\section*{Question}
A (001) silicon layer, $h_1=$ 100 µm thick, is bonded to a glass carrier, $h_2=$ 700 µm thick. The stack is stress-free at bonding and is then cooled by $\theta=$ 100 K. Predict how the energy release rate $G$ of a long interface crack responds to each change, made separately:
\begin{enumerate}
\item[(a)] the glass expansion coefficient is lowered from an assumed 5 ppm/K to an assumed 4 ppm/K;
\item[(b)] the carrier thickness is doubled;
\item[(c)] the silicon thickness is halved;
\item[(d)] frictionless fixtures keep the stack flat.
\end{enumerate}

\section*{Result needed}
Premises: linear elasticity, strain linear through the thickness, plane strain with the crack running along [100], free ends, and traction-free crack faces. Let $C_i=E_i'h_i$, $D_i=E_i'h_i^3/12$ and $d=(h_1+h_2)/2$. The mismatch $e$ is the effective free contraction of the glass minus that of the silicon.

For $e>0$ the silicon carries a compressive force $N$ per width and the glass an equal tensile force. With curvature $\kappa$ positive when the silicon side is convex, continuity at the interface and moment balance give
\begin{equation}
e=N\left(\frac1{C_1}+\frac1{C_2}\right)+\kappa d,\qquad (D_1+D_2)\kappa=Nd .
\end{equation}
Separation leaves both layers free of in-plane force and moment along [100]. Crack advance therefore releases the stretching and bending energy of the bonded stack:
\begin{equation}
G=\frac{N^2}{2}\left(\frac1{C_1}+\frac1{C_2}\right)+\frac{(D_1+D_2)\kappa^2}{2}=\frac{e^2}{2S},
\end{equation}
\begin{equation}
S=\frac1{C_1}+\frac1{C_2}+B,\qquad B=\frac{d^2}{D_1+D_2}.
\end{equation}

\section*{Prediction by reasoning}
For $h_1/h_2\to0$, $B\to3/C_2$. The estimates for (b) to (d) use $S\approx1/C_1+4/C_2$ for the free stack.

(a) $G$ falls. The silicon contraction subtracted in $e$ is unchanged, so $e$ falls by a larger fraction than the glass expansion coefficient does, and $G$ follows $e^2$.

(b) $G$ rises. The term $4/C_2$ is halved: a thicker carrier stretches and bends less, so more energy stays stored until separation.

(c) $G$ falls, by less than half. The term $1/C_1$ doubles while $4/C_2$ stays.

(d) $G$ rises. With $\kappa=0$ the term $B$ disappears from $S$. The fixtures do no work, since the layers are flat before and after separation.

\section*{Calculation}
Compiled values for silicon are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018), and $\alpha_1=$ 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL), all held constant during cooling. Zero strain along [010] and zero stress along [001] give
\begin{equation}
E_1'=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad
e=\theta\left[(1+\nu_2)\alpha_2-\frac{C_{11}+2C_{12}}{C_{11}+C_{12}}\,\alpha_1\right].
\end{equation}
The isotropic model glass has an assumed Young's modulus $E_2=$ 70 GPa and an assumed Poisson ratio $\nu_2=$ 0.2, so $E_2'=E_2/(1-\nu_2^2)$.

Hence $E_1'=$ 141 GPa, $E_2'=$ 72.9 GPa and $e=$ 268 ppm. The initial value is $G_0=$ 0.215 J/m$^2$.

\begin{center}
\begin{tabular}{lccc}
Change & Estimated $G/G_0$ & Calculated $G/G_0$ & $G$ (J/m$^2$)\\ \hline
(a) lower glass expansion & 0.304 & 0.304 & 0.0653\\
(b) carrier doubled & 1.36 & 1.46 & 0.313\\
(c) silicon halved & 0.678 & 0.729 & 0.156\\
(d) stack held flat & 1.65 & 1.84 & 0.395
\end{tabular}
\end{center}

In (a) the estimate is the full ratio of squared mismatches, so the two columns coincide. All four predicted signs are confirmed. For this model stack, holding it flat gives the largest rise and lowering the glass expansion the largest fall.

The silicon thickness $h_1$ is varied in the plot of $G$, at a fixed mismatch $e=$ 268 ppm and with a carrier of 700 µm except on the curve for the doubled carrier. For thin silicon the estimate $S\approx1/C_1+4/C_2$ merges with the calculated curve of the free stack; as $h_1$ grows, the calculated curve levels off while the estimate keeps rising. Doubling the carrier raises $G$ over the whole range shown, and holding the stack flat raises it further.

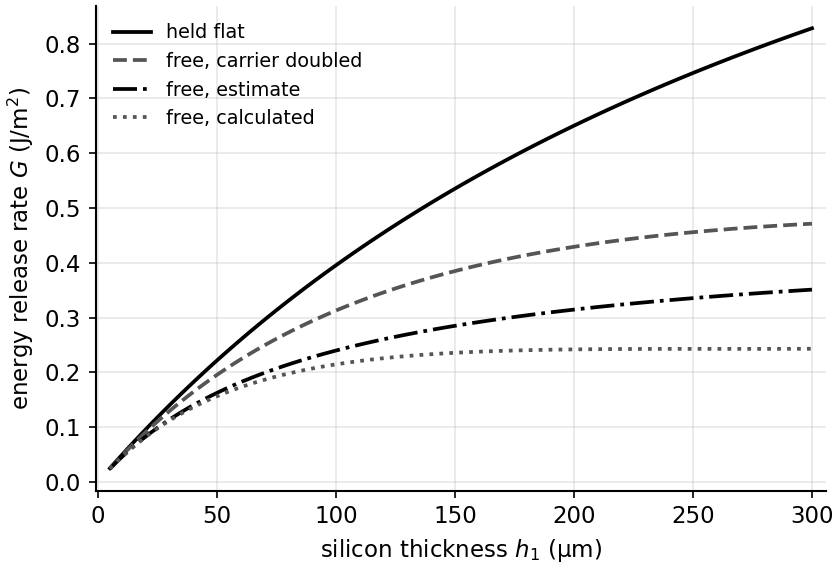

